# Why a series-terminated voltage driver needs one quarter of the current

A differential link has to deliver a specified voltage swing to its receiver. Two output stages that deliver the same swing into the same matched line can draw different supply currents. For received differential peak-to-peak swing $V_{pp}$ and single-ended line impedance $Z_0$, the results derived below are

$$
I_V=\frac{V_{pp}}{4Z_0},\qquad I_C=\frac{V_{pp}}{Z_0},\qquad \frac{I_C}{I_V}=4 ,
$$

where $I_V$ belongs to an ideal series-terminated voltage driver and $I_C$ to a doubly terminated driver that steers a single tail current.

## 1. Premises and conventions

**Line.** The link consists of two identical, lossless, uncoupled lines, labelled $p$ and $n$. Each has characteristic impedance $Z_0$ and one-way delay $T$. Line currents $i_p$ and $i_n$ count as positive when they flow toward the receiver.

**Receiver.** One floating resistor of value $2Z_0$ connects the two lines at the far end. The receiver input itself takes no current.

**Data.** The transmitted symbol is $d=+1$ or $d=-1$. Switching is instantaneous and complementary, so that one leg changes state at the moment the other does.

**Swing.** The received differential voltage is $v_d=v_p-v_n$ at the far end. It takes the two values $+V_{pp}/2$ and $-V_{pp}/2$. The peak-to-peak swing $V_{pp}$ is the distance between them, which is twice the differential amplitude.

**Voltage driver.** Each leg is an ideal switch in series with a resistance $Z_0$. The switch connects the leg either to a regulated supply $V_S$ or to ground, and the two legs are in opposite states.

**Current driver.** Each output has a pull-up resistor $Z_0$ to the supply $V_{DD}$. An ideal tail current $I_T$ is drawn to ground from one output or the other, depending on the data.

**Supply current.** This is the current that the output stage takes from its positive supply. Currents in the circuits that control the switches are left out for both drivers.

Both drivers therefore use the same line and the same receiver, and both are matched at the near end.

## 2. What the line returns to the driver

On each line the voltage is the sum of a wave $a$ travelling toward the receiver and a wave $b$ travelling toward the driver:

$$
v=a+b,\qquad Z_0\,i=a-b .
$$

At the far end, the current that leaves line $p$ through the resistor enters line $n$. Kirchhoff's current law and Ohm's law give

$$
i_p+i_n=0,\qquad v_p-v_n=2Z_0\,i_p .
$$

Written in waves, these two conditions are

$$
a_p-b_p+a_n-b_n=0,
$$

$$
a_p+b_p-a_n-b_n=2(a_p-b_p).
$$

The first gives $b_n=a_p+a_n-b_p$. Inserting this in the second gives $2b_p-2a_n=2a_p-2b_p$, and hence

$$
b_p=b_n=\frac{a_p+a_n}{2}. \tag{1}
$$

Two consequences follow. First, the returned waves on the two lines are equal, so they cancel in the differential voltage. The received signal is

$$
v_d=a_p-a_n , \tag{2}
$$

with the waves taken at the far end, that is, delayed by $T$ from the driver.

Second, the returned wave depends on the sum $a_p+a_n$. If a driver keeps this sum constant while the data change, the returned wave at the driver is also constant once the first round trip $2T$ after turn-on has passed. Sections 3 and 4 show that both drivers do so. The currents found there apply from that time on, for any data sequence.

## 3. The voltage driver

Let $e_p$ and $e_n$ be the voltages selected by the two switches:

$$
e_p=\frac{V_S(1+d)}{2},\qquad e_n=\frac{V_S(1-d)}{2}.
$$

**Launched waves.** The series resistance in leg $p$ requires $e_p=v_p+Z_0i_p$. Inserting the waves gives

$$
e_p=(a_p+b_p)+(a_p-b_p)=2a_p .
$$

The returned wave drops out because the series resistance equals $Z_0$. The same step holds for leg $n$, so

$$
a_p=\frac{e_p}{2},\qquad a_n=\frac{e_n}{2}.
$$

**Required supply voltage.** From equation (2), the received voltage is

$$
v_d=\frac{e_p-e_n}{2}=d\,\frac{V_S}{2}.
$$

It moves between $+V_S/2$ and $-V_S/2$, so its peak-to-peak swing is $V_S$. The regulated supply must therefore be set to

$$
V_S=V_{pp}. \tag{3}
$$

**Supply current.** The sum $a_p+a_n=(e_p+e_n)/2=V_S/2$ does not depend on $d$. Equation (1) then gives the constant returned wave $b=V_S/4$ on each line. The current in leg $p$ is

$$
i_p=\frac{a_p-b}{Z_0}
=\frac{1}{Z_0}\left[\frac{V_S(1+d)}{4}-\frac{V_S}{4}\right]
=d\,\frac{V_S}{4Z_0},
$$

and the same calculation for leg $n$ gives $i_n=-i_p$.

For $d=+1$, leg $p$ is connected to the supply and carries $+V_S/(4Z_0)$. For $d=-1$, leg $n$ is connected to the supply and carries the same positive current. In each state the other leg returns the current to ground. With equation (3), the supply current is

$$
\boxed{I_V=\frac{V_{pp}}{4Z_0}} \tag{4}
$$

**Check by the static circuit.** With constant data, the lossless lines act as plain connections once the waves have settled. The supply $V_S$ then drives a series loop of $Z_0$, $2Z_0$ and $Z_0$, with total resistance $4Z_0$. The loop current is $V_S/(4Z_0)$, in agreement with equation (4).

## 4. The current driver

Let $I_p$ and $I_n$ be the parts of the tail current drawn from the two outputs:

$$
I_p=\frac{I_T(1-d)}{2},\qquad I_n=\frac{I_T(1+d)}{2}.
$$

For $d=+1$ the whole tail current is drawn from output $n$. This pulls $n$ below $p$ and makes $v_d$ positive.

**Launched waves.** The current through the pull-up at output $p$ splits between the line and the tail:

$$
\frac{V_{DD}-v_p}{Z_0}=i_p+I_p .
$$

Multiplying by $Z_0$ and inserting the waves gives

$$
V_{DD}-a_p-b_p=a_p-b_p+Z_0I_p .
$$

The returned wave again drops out, this time because the pull-up equals $Z_0$. The result for both legs is

$$
a_p=\frac{V_{DD}-Z_0I_p}{2},\qquad a_n=\frac{V_{DD}-Z_0I_n}{2}.
$$

**Required tail current.** Equation (2) gives

$$
v_d=\frac{Z_0(I_n-I_p)}{2}=d\,\frac{Z_0I_T}{2}.
$$

The differential amplitude is $Z_0I_T/2$ and the peak-to-peak swing is twice that:

$$
V_{pp}=Z_0I_T. \tag{5}
$$

**Supply current.** The sum $a_p+a_n=V_{DD}-Z_0I_T/2$ does not depend on $d$, because $I_p+I_n=I_T$. The returned wave is therefore constant:

$$
b=\frac{V_{DD}}{2}-\frac{Z_0I_T}{4}.
$$

The line current in leg $p$ follows as

$$
i_p=\frac{a_p-b}{Z_0}=-\frac{I_p}{2}+\frac{I_T}{4}=d\,\frac{I_T}{4},
$$

and likewise $i_n=-d\,I_T/4$. The supply feeds both pull-ups, so its current is

$$
(i_p+I_p)+(i_n+I_n)=I_p+I_n=I_T ,
$$

since the two line currents cancel. With equation (5),

$$
\boxed{I_C=\frac{V_{pp}}{Z_0}} \tag{6}
$$

Dividing equation (6) by equation (4) gives $I_C/I_V=4$. The ratio contains neither the swing nor the impedance.

## 5. Where the factor of four arises

The receiver resistor $2Z_0$ has a voltage of magnitude $V_{pp}/2$ across it. Its current therefore has the magnitude

$$
I_L=\frac{V_{pp}/2}{2Z_0}=\frac{V_{pp}}{4Z_0}
$$

for either driver. The comparison reduces to how much supply current is needed per unit of load current.

In the voltage driver, the near-end terminations are in series with the load. The same current passes through all of them, so $I_V=I_L$. The near-end match costs voltage instead: half of $V_S$ drops across the driver resistances.

In the current driver, two separate factors of two appear.

1. **One-sided steering.** The tail draws $I_T$ from one output and nothing from the other. This pair of currents is the sum of a common part, $I_T/2$ drawn from each output, and a differential part, $I_T/2$ injected at one output and drawn from the other. The common part produces no differential voltage.
2. **Parallel termination.** The differential part meets two equal paths: the two pull-ups, which form $2Z_0$ between the outputs, and the line with its matched load, which also presents $2Z_0$. Half of the differential part enters the line.

The load current is thus half of $I_T/2$, which is $I_T/4$, and $I_C=4I_L$.

This separation shows what happens when the first factor is removed. Consider a push-pull current driver that injects $I_B$ into one output and draws $I_B$ from the other. Each output has a resistor $Z_0$ to a common bias node. The steering is now purely differential, while the parallel termination remains. Half of $I_B$ reaches the load, so

$$
\frac{I_B}{2}=\frac{V_{pp}}{4Z_0}
\quad\Longrightarrow\quad
I_B=\frac{V_{pp}}{2Z_0}.
$$

The currents in the two bias resistors are equal and opposite, so the bias node supplies no net current. The supply current is $I_B$, and the advantage of the voltage driver over this circuit is twofold. The fourfold result belongs to the single-tail circuit of Section 1.

## 6. From current to power

A current ratio becomes a power ratio when both currents come from the same supply voltage. Let the regulated voltage $V_S$ be produced from $V_{DD}$ by an ideal series regulator that passes its output current and takes no current of its own. This requires $V_{DD}\ge V_S=V_{pp}$. The powers drawn from $V_{DD}$ are then

$$
P_V=V_{DD}I_V=\frac{V_{DD}V_{pp}}{4Z_0},\qquad
P_C=V_{DD}I_C=\frac{V_{DD}V_{pp}}{Z_0},
$$

and their ratio is also four.

## 7. Numerical illustration: a display-panel link

A model display-panel link has a received differential swing of 400 mV peak to peak. The received voltage therefore alternates between plus and minus 200 mV. The single-ended line impedance is assumed to be 50 Ω, which makes the receiver resistor 100 Ω. Both drivers are fed from an assumed supply $V_{DD}$ of 1.2 V, the voltage driver through the ideal series regulator of Section 6.

Equation (3) sets the regulated supply to 400 mV, which is below $V_{DD}$ as the regulator requires. Equations (4) and (6) give the supply currents. The output levels follow from $v=a+b$: they are $3V_S/4$ and $V_S/4$ for the voltage driver, and $V_{DD}-Z_0I_T/4$ and $V_{DD}-3Z_0I_T/4$ for the current driver.

| Quantity | Voltage driver | Current driver |
|---|---:|---:|
| Supply current | 2 mA | 8 mA |
| Load current | 2 mA | 2 mA |
| Higher output level | 0.300 V | 1.10 V |
| Lower output level | 0.100 V | 0.900 V |
| Power from $V_{DD}$ | 2.40 mW | 9.60 mW |

In both columns the output levels differ by 200 mV, so the receiver sees the same signal. For this model link, the voltage driver saves 6 mA of supply current and 7.20 mW of power per differential pair.

$V_{pp}$ is varied in the figure at a fixed $Z_0$ of 50 Ω, and the supply current is shown for the two drivers and for the push-pull circuit of Section 5. All three currents are proportional to the swing, so the current saved by the voltage driver grows with $V_{pp}$ while the ratio to the single-tail driver stays at four. The push-pull circuit lies between them, at twice the current of the voltage driver.

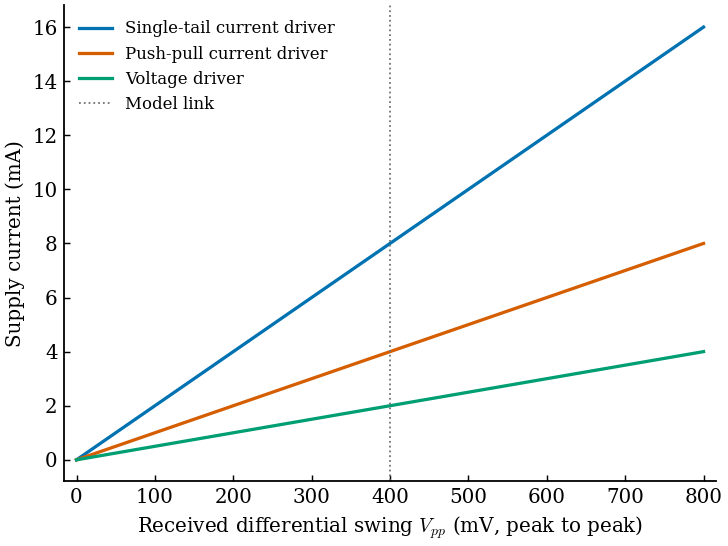

